# Curvature of a free strip under a thick deposit

A strip of thickness $h_s$ is plated on one face with a deposit of thickness $h_f$. Every new layer attaches with the same tensile stress $\sigma_0$, and the strip is free to bend and contract while it is plated. If strip and deposit have the same biaxial modulus $M$, the final curvature is

$$\kappa=\frac{6\sigma_0 h_f}{M h_s(h_s+h_f)}=\frac{\kappa_{\rm St}}{1+h_f/h_s},\qquad \kappa_{\rm St}=\frac{6\sigma_0h_f}{Mh_s^2}.$$

Here $\kappa_{\rm St}$ is the Stoney curvature, the term of first order in $h_f/h_s$. The factor $1/(1+h_f/h_s)$ is the Brenner–Senderoff correction for equal moduli. It is derived below twice: by following the balance of forces and moments layer by layer, and by minimising the elastic energy of the whole section.

## Premises and conventions

The coordinate $z$ runs from the bare face of the strip, $z=0$, through the original plated face, $z=h_s$, to the final surface, $z=h=h_s+h_f$. The running total thickness is $t$, with $h_s\le t\le h$. It serves as the clock of the deposition: the layer at height $z$ attaches when $t=z$.

Tensile stress is positive. Stress and strain are equibiaxial, with equal values along both in-plane directions and no stress along $z$. An elastic strain $\varepsilon_{\rm el}$ then gives the stress $\sigma=M\varepsilon_{\rm el}$ in each in-plane direction. Forces and moments are taken per unit width.

Strains are measured from the bare strip, which is flat and free of stress. The strip is thin compared with its lateral dimensions, and its deflection is described by geometrically linear plate theory. Away from the edges the in-plane strain is therefore linear in height,

$$\varepsilon(z)=a-\kappa z .$$

The curvature $\kappa$ is positive when the strip is concave on the deposit side, since the fibres near the deposit are then the shorter ones. No external force or moment acts.

The stress $\sigma_0$ is the stress of a layer at the moment it attaches to the current surface. Afterwards the layer follows the strip elastically, so its stress changes as later layers arrive. Creep, plastic flow and grain growth after attachment are excluded by premise.

## First derivation: balance of each added layer

### The curvature increment

Let the strip and its deposit have total thickness $t$ and be in equilibrium. A layer of thickness $dt$ now attaches at the surface with stress $\sigma_0$. Before the strip responds, this layer contributes an unbalanced force $\sigma_0\,dt$. Its lever arm about the mid-plane $z=t/2$ is $t/2$ to leading order, so it also contributes an unbalanced moment $\sigma_0 t\,dt/2$.

The strip responds with a strain increment that is linear in height:

$$d\varepsilon(z)=d\varepsilon_m-\left(z-\frac t2\right)d\kappa ,$$

where $d\varepsilon_m$ is the increment at the mid-plane. The stress inside the existing section changes by $M\,d\varepsilon$. The new layer undergoes a stress change of order $dt$ as well, but its thickness is $dt$, so its contribution to force and moment is of order $dt^2$ and vanishes in the limit of thin layers.

The force balance is

$$\int_0^t M\,d\varepsilon\,dz+\sigma_0\,dt=0 .$$

The term in $d\kappa$ integrates to zero about the mid-plane, which leaves

$$d\varepsilon_m=-\frac{\sigma_0}{M}\frac{dt}{t}.$$

For the moment balance about the mid-plane, the term in $d\varepsilon_m$ integrates to zero, and

$$\int_0^t\left(z-\frac t2\right)^2dz=\frac{t^3}{12}.$$

Hence

$$-\frac{Mt^3}{12}\,d\kappa+\frac{\sigma_0 t}{2}\,dt=0,\qquad \frac{d\kappa}{dt}=\frac{6\sigma_0}{Mt^2}.$$

The square of the running thickness comes from two competing powers: the lever arm grows as $t$, and the bending stiffness grows as $t^3$.

### Integration

The bare strip is flat, so $\kappa=0$ at $t=h_s$. Integration to the final thickness gives

$$\kappa=\frac{6\sigma_0}{M}\int_{h_s}^{h_s+h_f}\frac{dt}{t^2}
=\frac{6\sigma_0}{M}\left(\frac1{h_s}-\frac1{h_s+h_f}\right)
=\frac{6\sigma_0h_f}{Mh_s(h_s+h_f)} .$$

This is the stated result. Replacing $t$ by $h_s$ in the integrand would give $\kappa_{\rm St}$. The correction thus accounts for the deposit already present, which stiffens the section and shifts its mid-plane.

### The stress left in the section

The same increments determine the final stress at every height. At fixed $z$ in the existing section,

$$d\sigma=M\,d\varepsilon=-\sigma_0\left[\frac1t+\frac{6}{t^2}\left(z-\frac t2\right)\right]dt
=-\sigma_0\,\frac{6z-2t}{t^2}\,dt .$$

A deposit layer at height $z$ starts at $\sigma_0$ and collects the increments from $t=z$ to $t=h$. Its final stress is

$$\sigma(z)=\sigma_0\left[\frac{6z}{h}-5+2\ln\frac hz\right],\qquad h_s<z\le h .$$

The original strip starts at zero stress and collects the increments from $t=h_s$ to $t=h$:

$$\sigma(z)=\sigma_0\left[2\ln\frac h{h_s}-6z\left(\frac1{h_s}-\frac1h\right)\right],\qquad 0\le z<h_s .$$

At the free surface $z=h$ the stress is $\sigma_0$, as the premise demands. At the interface the stress jumps by $\sigma_0$, because both sides have undergone the same strain since the first layer attached. The integrals of $\sigma$ and $z\sigma$ over the full section vanish, so the final state carries neither a net force nor a net moment.

## Second derivation: energy minimum of the whole section

### The strip as a fitted line

Assign to each height a stress-free strain $e(z)$. It is the in-plane strain, measured from the bare strip, at which the material at that height would carry no stress. In the original strip $e=0$. In the deposit, $e(z)$ is fixed when the layer attaches and stays the same afterwards. Its form is unknown at this stage.

The elastic strain is $\varepsilon-e$. Two equal in-plane stresses do work, so the energy density is $\frac12(\sigma+\sigma)(\varepsilon-e)=M(\varepsilon-e)^2$. At total thickness $t$ the energy per unit area is

$$U=M\int_0^t\left[a-\kappa z-e(z)\right]^2dz .$$

No external load does work, so $a$ and $\kappa$ take the values that minimise $U$ at given $t$ and $e(z)$. The strain of the free strip is thus the least-squares straight line through the profile $e(z)$. The quadratic part of $U$ is the integral of the square of a linear function. It is positive unless that function vanishes, so the minimum is unique.

Define the moments of the stress-free strain,

$$I_0(t)=\int_{h_s}^t e(z)\,dz,\qquad I_1(t)=\int_{h_s}^t z\,e(z)\,dz .$$

The conditions $\partial U/\partial a=0$ and $\partial U/\partial\kappa=0$ read

$$at-\frac{\kappa t^2}{2}=I_0,\qquad \frac{at^2}{2}-\frac{\kappa t^3}{3}=I_1 .$$

Subtracting $t/2$ times the first from the second gives $-\kappa t^3/12=I_1-tI_0/2$. Therefore

$$\kappa=\frac{6tI_0-12I_1}{t^3},\qquad a=\frac{4tI_0-6I_1}{t^2}.$$

The strain at the current surface follows as

$$a-\kappa t=\frac{6I_1-2tI_0}{t^2}.$$

### The condition at attachment

A layer attaching at thickness $t$ has the surface strain $a-\kappa t$ and the stress $\sigma_0$. Its stress-free strain must satisfy $M[a-\kappa t-e(t)]=\sigma_0$. With $s=\sigma_0/M$ this becomes an integral equation for $e$:

$$t^2\left[e(t)+s\right]=6I_1(t)-2tI_0(t).$$

Since $I_0'=e$ and $I_1'=te$, one differentiation gives

$$2t(e+s)+t^2e'=4te-2I_0 .$$

A second differentiation gives

$$2(e+s)+4te'+t^2e''=2e+4te' ,$$

and the terms in $e$ and $e'$ cancel:

$$e''(t)=-\frac{2s}{t^2}.$$

Two integrations yield $e(t)=2s\ln t+At+B$. The constants follow from the start of plating, where $I_0=I_1=0$. The integral equation at $t=h_s$ gives $e(h_s)=-s$. The once-differentiated equation then gives $h_s^2e'(h_s)=-4sh_s$, so $e'(h_s)=-4s/h_s$. Hence $A=-6s/h_s$ and $B=5s-2s\ln h_s$, and

$$e(z)=s\left[5-\frac{6z}{h_s}+2\ln\frac z{h_s}\right],\qquad h_s\le z\le h .$$

The first layer has the stress-free strain $-s$, since it attaches to an unstrained face. Later layers attach to a surface that has already contracted, and $e$ records this history.

### The curvature

Integration of $e$ and $ze$ from $h_s$ to $t$ gives

$$I_0=st\left[3-\frac{3t}{h_s}+2\ln\frac t{h_s}\right],\qquad
I_1=st^2\left[2-\frac{2t}{h_s}+\ln\frac t{h_s}\right].$$

In the combination $6tI_0-12I_1$ the logarithms cancel:

$$\kappa=\frac st\left[18-\frac{18t}{h_s}-24+\frac{24t}{h_s}\right]
=6s\left(\frac1{h_s}-\frac1t\right).$$

At $t=h_s+h_f$ this is

$$\kappa=\frac{6\sigma_0h_f}{Mh_s(h_s+h_f)},$$

in agreement with the first derivation. The logarithm survives in the other fitted constant, $a=2s\ln(t/h_s)$, which is the strain of the bare face. Inserting $a$, $\kappa$ and $e$ into $\sigma=M(a-\kappa z-e)$ reproduces the stress profile found from the layer increments.

## What each route assumes

Both routes use the premises listed at the start: equal moduli, linear elasticity, equibiaxial stress, strain linear in height, a free strip and a fixed attachment stress. They differ in what they add.

**The balance of increments** needs equilibrium before and after each layer, and an elastic response of the existing section to a small load. It uses neither an energy function nor a stress-free strain. Its differential form also holds when the attachment stress varies with thickness, and it can then be solved for that stress:

$$\sigma_0(t)=\frac{Mt^2}{6}\frac{d\kappa}{dt}.$$

If $h_s^2$ is put in place of $t^2$ here, a deposit with constant $\sigma_0$ yields an apparent stress $\sigma_0h_s^2/t^2$. A fall of this apparent stress with thickness therefore does not by itself show a change in the attachment stress.

**The energy minimum** needs a stored elastic energy and a stress-free strain that each layer keeps for good. It treats the final section as a whole, and the deposition history enters through $e(z)$ alone. A different history needs a different $e(z)$ in the same fit.

As an example, let the strip be held flat during plating, with its in-plane dimensions fixed at those of the bare strip, and be released afterwards. Every layer then attaches at zero total strain, so $e=-s$ throughout the deposit. The moments are $I_0=-sh_f$ and $I_1=-s(h^2-h_s^2)/2$, and the fit gives

$$\kappa_{\rm held}=\frac{6\sigma_0h_fh_s}{M(h_s+h_f)^3},\qquad
\frac{\kappa_{\rm held}}{\kappa}=\frac{h_s^2}{(h_s+h_f)^2}.$$

The two histories agree to first order in $h_f$ and differ at the next order. The freedom of the strip during plating is therefore an essential premise of the correction.

A self-balanced stress already present in a flat strip changes neither result for the curvature. In the first route it does not enter the increments. In the second it adds a profile $e(z)$ in the strip whose integral and first moment both vanish, so the fitted line is unchanged.

## Copper on a copper foil

Consider 10 µm of copper plated on a free copper foil of 50 µm. In the model, every grain of foil and deposit is assumed to have a cube axis normal to the face. An equibiaxial strain $\varepsilon$ with zero normal stress requires $C_{11}\varepsilon_z+2C_{12}\varepsilon=0$. Inserting $\varepsilon_z$ into $\sigma=(C_{11}+C_{12})\varepsilon+C_{12}\varepsilon_z$ gives

$$M=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}} .$$

Rotating a grain about its normal leaves this relation unchanged, so foil and deposit share one modulus. The compiled room-temperature values $C_{11}=$ 168.3 GPa and $C_{12}=$ 121.2 GPa (Blaschke) give $M=$ 115 GPa.

Let the plated foil have a curvature of 3.5 m⁻¹, concave on the deposit side. Solving the result for the stress,

$$\sigma_0=\frac{\kappa Mh_s(h_s+h_f)}{6h_f},$$

gives 20.1 MPa for this model. The Stoney formula applied to the same reading gives 16.8 MPa. The ratio of the two stresses is $1+h_f/h_s=$ 1.20, and the modulus cancels from it. Had the foil been held flat and then released, the same curvature would imply 29.0 MPa.

The stress profile for the free foil has the following values.

| Position | Stress (MPa) |
|---|---|
| Bare face of the foil | 7.33 |
| Interface, foil side | −12.8 |
| Interface, deposit side | 7.33 |
| Deposit surface | 20.1 |

The foil is compressed next to the deposit and stretched at its bare face. The first deposit layer has kept the fraction 0.365 of its attachment stress. Its stress equals that of the bare face because $6h_s/h=5$ at this thickness ratio.

With continued plating at the same $\sigma_0$, the curvature tends to $6\sigma_0/(Mh_s)$, which is 21 m⁻¹ here. Half of this limit is reached at $h_f=h_s$. The Stoney expression, by contrast, grows in proportion to $h_f$ without bound.

The plot below shows both curvatures against the deposit thickness for the foil of 50 µm, with $\sigma_0$ held at 20.1 MPa. They share the initial slope and then separate as the full result bends towards its limit. At $h_f=h_s$ the Stoney line already crosses that limit and is twice the full result.

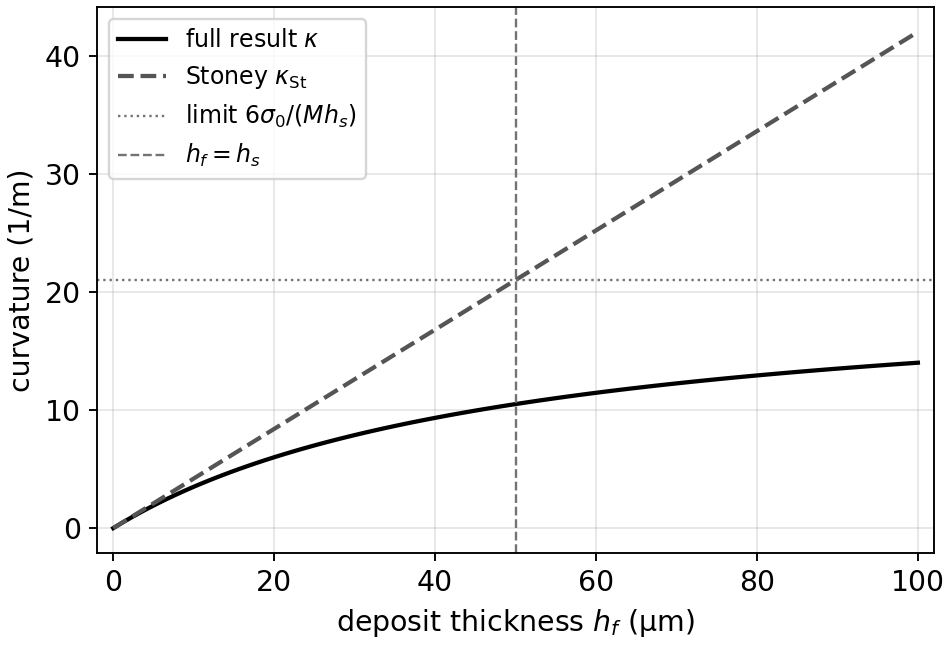

